Dear colleague,

Composition measured against sulfur pressure fixes the iron activity of pyrrhotite up to one reference value. Here I derive that relation, infer the parameters of a vacancy model from five readings, and carry their errors into the activity.

### The integral

Let $\mathrm{FeS}_y$ be a single binary phase in equilibrium with an ideal gas. The temperature $T$ is constant, and an inert carrier keeps the total pressure constant. With $p$ the partial pressure of $\mathrm S_2$ and $p^\circ=1$ bar, define $x=\tfrac12\ln(p/p^\circ)$. Equilibrium with the gas gives $\mu_{\rm S}=\tfrac12\mu^\circ_{\mathrm S_2}+RTx$. The iron activity $a$ is defined by $\mu_{\rm Fe}=\mu^\circ_{\rm Fe}+RT\ln a$, with pure solid iron as standard state.

The Gibbs–Duhem relation $n_{\rm Fe}\,d\mu_{\rm Fe}+n_{\rm S}\,d\mu_{\rm S}=0$, with $y=n_{\rm S}/n_{\rm Fe}$, becomes $d\ln a=-y\,dx$. Between two states $\alpha$ and $\beta$, therefore,

$$\ln\frac{a_\beta}{a_\alpha}=-\int_\alpha^\beta y\,dx=-\frac12\int_\alpha^\beta y\,d\ln p. \tag{1}$$

### The readings

These readings, at 1000 K, are made for the exercise, so the results describe no real specimen.

| $i$ | $\log_{10}(p/p^\circ)$ | $y$ |
|---|---|---|
| 1 | −7 | 1.028 |
| 2 | −6 | 1.042 |
| 3 | −5 | 1.062 |
| 4 | −4 | 1.081 |
| 5 | −3 | 1.105 |

Take the errors as independent, with standard deviations $\sigma_y=$ 0.001 in composition and 0.02 in $\log_{10}(p/p^\circ)$, so that $\sigma_x=$ 0.023. I carry all errors to first order, and ± denotes one standard deviation.

### The activity ratio without a model

Write $\Delta=\ln(a_5/a_1)$. The trapezoid rule applied to (1) gives

$$\Delta_{\rm tr}=-\frac12\sum_{i=1}^{4}(y_i+y_{i+1})(x_{i+1}-x_i), \tag{2}$$

which is -4.8947. The activity falls by a factor of 134.

The step in $x$ is $h=\tfrac12\ln10$. The derivative of (2) with respect to $y_i$ is $-h$ at the three interior points and $-h/2$ at the ends. Composition errors thus contribute $h\sigma_y\sqrt{7/2}=$ 0.0022.

The derivatives with respect to $x_i$ are $(y_{i+1}-y_{i-1})/2$ in the interior, $(y_1+y_2)/2$ at the first point and $-(y_4+y_5)/2$ at the last. Multiplying by $\sigma_x$ and adding all contributions in quadrature gives ±0.035. This is the error of $\Delta$ between the states that the specimen actually occupied.

You may instead want $\Delta$ between the two *stated* pressures. If the reading $x_i$ exceeds the true value by $e_i$, moving the limits of (1) to the stated values adds $y_1e_1-y_5e_5$ to the quantity sought. Subtracting this from the error of (2) reduces the end coefficients to $(y_2-y_1)/2$ and $(y_5-y_4)/2$, and the total error to ±0.0023.

### The model

Assume a full sulfur lattice with one iron site per sulfur atom. A fraction $\delta=1-1/y$ of the iron sites is vacant, at random, and the vacancies interact through a mean field. The Gibbs energy is $G=n_{\rm S}RT\,\gamma(\delta)$, with

$$\gamma=\gamma_0+\varepsilon\delta+\Omega\delta^2+\delta\ln\delta+(1-\delta)\ln(1-\delta)$$

and unknown dimensionless constants $\gamma_0$, $\varepsilon$ and $\Omega$. Since $\delta=1-n_{\rm Fe}/n_{\rm S}$, differentiation gives $\mu_{\rm Fe}=-RT\gamma'$ and $\mu_{\rm S}=RT[\gamma+(1-\delta)\gamma']$. Hence

$$x=A+\ln\delta+\Omega u,\qquad u=\delta(2-\delta)=1-y^{-2}, \tag{3}$$

$$\ln a=C-\ln\frac{\delta}{1-\delta}-2\Omega\delta, \tag{4}$$

where $A=\gamma_0+\varepsilon-\mu^\circ_{\mathrm S_2}/2RT$ and $C=-\varepsilon-\mu^\circ_{\rm Fe}/RT$.

The slope $x'=\partial x/\partial\delta=1/\delta+2\Omega(1-\delta)$ is positive for $\Omega\ge0$, so a given pressure corresponds to one composition. Also $\partial\ln a/\partial\delta=-yx'$, in agreement with (1). The isotherm (3) contains $\gamma_0$ and $\varepsilon$ through their sum and therefore leaves $C$ undetermined: this is the missing reference value.

### Inferring the parameters

By (3), $z=x-\ln\delta$ is a straight line in $u$, with intercept $A$ and slope $\Omega$. Errors $e_i$ in $x_i$ and $f_i$ in $y_i$ displace a point from that line by

$$r_i=e_i-k_if_i,\qquad k_i=\frac{1}{y_i(y_i-1)}+\frac{2\Omega}{y_i^3},$$

where $k$ is $dx/dy$ along the isotherm. The variance of $r_i$ is $s_i^2=\sigma_x^2+k_i^2\sigma_y^2$. I evaluate $k_i$ with the slope through the two end points, 26.4.

| $i$ | $u_i$ | $z_i$ | $s_i$ |
|---|---|---|---|
| 1 | 0.0537 | -4.456 | 0.086 |
| 2 | 0.0790 | -3.697 | 0.073 |
| 3 | 0.1134 | -2.916 | 0.064 |
| 4 | 0.1442 | -2.014 | 0.058 |
| 5 | 0.1810 | -1.100 | 0.053 |

Take weights $w_i=s_i^{-2}$, let bars denote weighted means, and put $Q=\sum w_i$ and $S=\sum w_i(u_i-\bar u)^2$. Minimising $\chi^2=\sum w_i(z_i-A-\Omega u_i)^2$ gives

$$\Omega=\frac1S\sum w_i(u_i-\bar u)z_i,\qquad A=\bar z-\Omega\bar u. \tag{5}$$

The error of $\Omega$ is $\sum w_i(u_i-\bar u)r_i/S$, with variance $1/S$. The error of $\bar z$, the height of the line at $\bar u$, is $\sum w_ir_i/Q$, with variance $1/Q$. The two are uncorrelated because $\sum w_i(u_i-\bar u)=0$, so $A$ has variance $1/Q+\bar u^2/S$. The results are

- $A=$ -5.82 ± 0.09;
- $\Omega=$ 26.15 ± 0.66, or $\Omega RT=$ 217 ± 5 kJ/mol;
- $\chi^2=$ 2.1 for three degrees of freedom.

I made the readings from the assumed values $A=$ −5.8 and $\Omega=$ 26, adding scatter and rounding $y$ to three decimals. The fit recovers both within one standard deviation.

### From the parameters to the activity

Solving (3) at the first and last stated pressures gives $\delta=$ 0.0268 and 0.0948. Equation (4) then gives $\Delta=$ -4.8941.

At fixed $x$, a change of parameters moves the composition by $d\delta=-(dA+u\,d\Omega)/x'$. Inserting this in (4),

$$d(\ln a-C)=y\,(dA+u\,d\Omega)-2\delta\,d\Omega=y\,dA+y\delta^2\,d\Omega.$$

Let square brackets now denote the final minus the initial value on the fitted curve. With $dA=d\bar z-\bar u\,d\Omega$,

$$\sigma_\Delta^2=\frac{[y]^2}{Q}+\frac{\left([y\delta^2]-\bar u\,[y]\right)^2}{S}, \tag{6}$$

so $\sigma_\Delta=$ 0.0023. The model and the trapezoid rule agree within this error. Applied to the fitted curve itself, the trapezoid rule misses the integral by 0.0010, which is also less than $\sigma_\Delta$.

Between two stated *compositions*, here $y_1$ and $y_5$, equation (4) gives instead the error $2(\delta_5-\delta_1)/\sqrt S=$ 0.089. That is 39 times larger, so these data determine the activity ratio more closely as a function of pressure than as a function of composition.

### Errors common to all readings

A gauge that multiplies every pressure by the same factor adds a constant to every $x_i$. This changes $A$, but leaves (2) and $\Omega$ unchanged.

An assay that adds $b$ to every $y_i$ shifts (2) by $-b(x_5-x_1)$. It also gives $r_i=-k_ib$, and so shifts $\Omega$ by $-b\sum w_i(u_i-\bar u)k_i/S$. For an assumed $b=$ 0.002, the shifts are −0.0092 in $\Delta$ and 0.50 in $\Omega$. The first exceeds the random error between stated pressures, and repeating the readings with the same assay does not reduce it.

### The reference value

Take one more reading made for the exercise: the sulfide coexists with metallic iron at $\log_{10}(p_0/p^\circ)=$ −10.2, with an independent error of the same size as before. Assume that the metal is pure, so that $a_0=1$.

If $1\le y\le y_1$ between this state and the first reading, (1) places $a_1$ between 0.0227 and 0.0251 at the nominal readings. If the model holds down to $p_0$, equation (3) gives $\delta_0=$ 0.0024, and (4) fixes $C=$ -5.92. The activities at the first and last stated pressures are then $a_1=$ 0.0241 and $a_5=$ 1.80 × 10⁻⁴.

By (1), an error $e_0$ in $x_0$ shifts every $\ln a$ by $y_0e_0$. Adding $y_0^2\sigma_x^2$ to (6), evaluated between states 0 and 5, gives an error of ±0.023 in $\ln a_5$. The coexistence pressure supplies 98 percent of that variance, so it is the reading you should improve first to reduce the random error of the absolute activity at the last stated pressure.

How much of the integral behind $a_5$ is covered by composition readings, and how much rests on the model? The plot shows the five readings at 1000 K and the fitted isotherm (3), with $A=$ -5.82 and $\Omega=$ 26.15; by (1), $-\ln a_5$ is $h$ times the integral of this curve from $\log_{10}(p/p^\circ)=$ −10.2 to −3. From −7 upward the curve follows the readings, while between coexistence and the first reading it is an extrapolation that stays within the narrow band $1\le y\le y_1$ used to bound $a_1$.

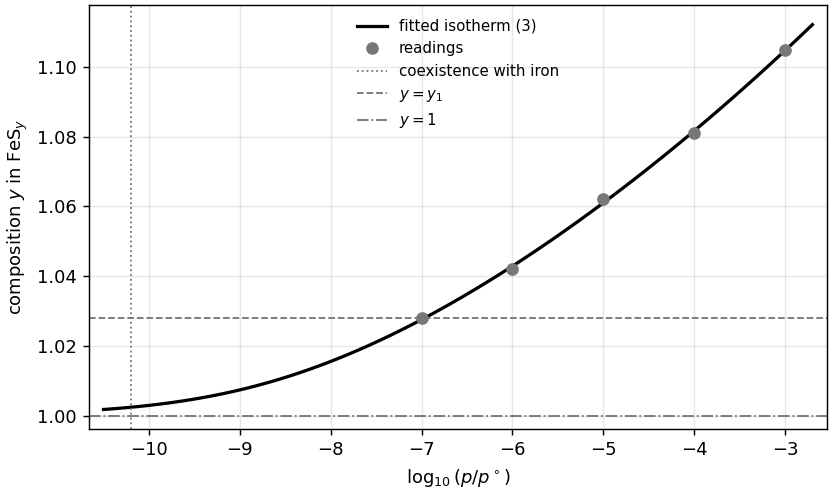

Yours,
your colleague in theory